HOW THE REMOVAL RATE OF MISCUT SAPPHIRE RESPONDS TO ITS STEPS

A c-plane sapphire face with a miscut of θ = 0.2° is a staircase: flat c-plane terraces separated by steps. Suppose material leaves at the step edges alone, so that polishing moves the steps sideways and uncovers the layer below. What happens to the removal rate if the miscut doubles, if the steps bunch, or if neighbouring steps compete for the slurry's reactive species?

PREMISES AND CONVENTIONS

The steps are straight, parallel and equally spaced, and all move at the same lateral speed v, perpendicular to their edges. The step height is h. The terrace width w is measured in the c-plane, from one step to the next. The vertical rate R is the height lost per unit time along the c-axis, averaged over a terrace.

THE RELATION

Pause: stand at one fixed point of the face. How often does a step pass, and what does each passage cost?

The staircase drops by h over each length w, so

tan θ = h/w, or w = h/tan θ.

Steps pass the fixed point at intervals w/v, and each passage removes a height h. Therefore

R = h/(w/v) = h v/w = v tan θ.

Along the normal of the miscut face, which is tilted by θ from the c-axis, the rate is R cos θ = v sin θ.

THE STARTING POINT

The compiled lattice constant is c = 12.991 Å (Lallet 2009). Take an assumed step height h = c/6, which is 0.217 nm, and an assumed step speed v = 100 nm/s. Then

w = 62.0 nm and R = 0.349 nm/s.

The rates below belong to this model.

CHANGE 1: THE MISCUT DOUBLES, THE STEP SPEED STAYS

The miscut rises to 0.4°, with h and v unchanged.

Predict: does R rise or fall, and by what factor?

Reasoning: a steeper staircase has more steps per unit length. A fixed point is passed more often, and each passage still removes h. The rate must rise, by the factor by which the terraces shrink.

Calculation: the factor is

tan 2θ / tan θ = 2/(1 − tan² θ).

This is greater than 2, here by 2.4 × 10⁻⁵. The terrace width becomes 31.0 nm and the rate 0.698 nm/s.

CHANGE 2: SINGLE STEPS GATHER INTO BUNCHES

Return to 0.2°. Let every 6 steps merge into one tall step of height 6h, with the miscut unchanged.

Predict: each passage now removes 6 times as much height. Does R rise?

Reasoning: the miscut fixes the ratio of height to width. Taller steps stand farther apart by the same factor, so each passage removes more but passages are rarer. Whether the two effects cancel depends on what the bunch does to v.

Case A: the tall step keeps the speed v. The terrace width grows to 372 nm, and

R = (6h) v/(6w) = h v/w.

The rate stays at 0.349 nm/s. Bunching changes the relief without changing the removal.

Case B: the volume removed per unit time and unit length of step edge, q = h v, stays the same. A tall step then moves 6 times more slowly.

Pause: rewrite R in terms of q before reading on.

Since R = h v/w, we have R = q/w. The terraces are 6 times wider, so R falls by a factor of 6, to 0.0582 nm/s.

The two cases have the same geometry. They differ in the quantity held fixed, and that choice decides the response.

CHANGE 3: THE MISCUT RISES, BUT STEPS COMPETE

Return to single steps. Now let v depend on a mobile reactive species on the terraces. It arrives at rate F per unit area, diffuses with coefficient D, and leaves unreacted after a mean time τ. On reaching a step it reacts at once, and each reaction removes an area Ω of one layer. Take the density n as steady, and omit step motion from the diffusion equation. Double tan θ, which halves w.

Predict: will R double, as it did to close approximation in Change 1?

Reasoning: halving w doubles the number of steps, but each step has half as much terrace to collect from. If every arriving species already reached a step, extra steps would gain nothing. If most were lost in mid-terrace, extra steps would catch some of them. The rate should rise by a factor between 1 and 2.

Calculation: put x = 0 at mid-terrace and define λ = √(Dτ). The balance is

D n″ − n/τ + F = 0, with n = 0 at x = ±w/2.

Its solution is

n = Fτ [1 − cosh(x/λ)/cosh(w/2λ)].

The flow into the two edges of a terrace, per unit edge length, is 2Fλ tanh(w/2λ). Each step collects half of this from the terrace on either side, so it receives the same total. Hence

v = 2ΩFλ tanh(w/2λ).

Pause: insert this speed into R = h v/w. Which combination of w and λ controls the result?

With u = w/2λ,

R = hΩF (tanh u)/u.

Halving w replaces u by u/2. The rate therefore changes by the factor

2 tanh(u/2)/tanh u = 1 + tanh²(u/2),

where the last step uses tanh u = 2 tanh(u/2)/[1 + tanh²(u/2)]. For finite positive u the factor lies between 1 and 2, as predicted. It tends to 1 for u → 0, where R no longer depends on the miscut, and to 2 for u → ∞, where v no longer depends on w.

For an assumed λ = 20 nm, the original terraces have u = 1.55. Choose ΩF so that the starting speed is again 100 nm/s. Halving w then lowers the speed to 71.1 nm/s and raises the rate by a factor of 1.42, to 0.497 nm/s. The steps are slower, yet the face is removed faster, because there are twice as many of them.

With competing steps the removal rate levels off as the miscut grows, approaching hΩF = 0.592 nm/s, whereas at fixed step speed it keeps rising. Both curves show R against θ for single steps of height 0.217 nm, one with v = 100 nm/s throughout, the other with λ = 20 nm and ΩF held at the value chosen above. They cross at the starting miscut of 0.2°, where the two step speeds are equal.

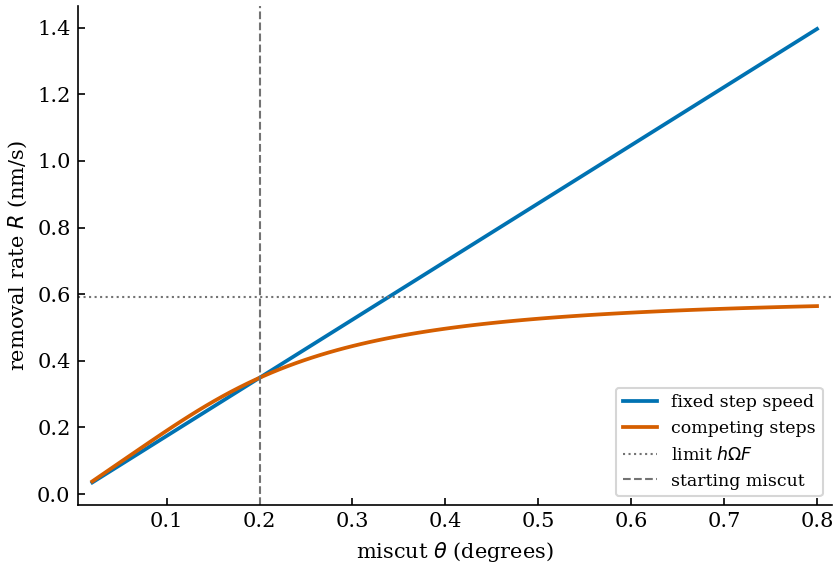

CHECK YOURSELF

In Case B of Change 2, bunching lowered the rate. With q still fixed and the bunches still 6 layers high, which miscut restores the starting rate?

Predict first: must the miscut be larger or smaller, and what terrace width will result?

Answer: because R = q/w, restoring R means restoring the original w. A step 6 times taller on a terrace of the original width needs

tan θ′ = 6 tan θ.

This gives θ′ = 1.1998°, a larger miscut, with w = 62.0 nm.

THE RESPONSES TOGETHER

• Larger θ, fixed h and v: R rises in proportion to tan θ.
• Taller steps, fixed θ and v: R is unchanged.
• Taller steps, fixed θ and q = h v: R falls as 1/h.
• Doubled tan θ, fixed h, competing steps: R rises by the factor 1 + tanh²(u/2), with u taken before the change.

In each case, first find how w responds, then how v responds, and combine them in R = h v/w.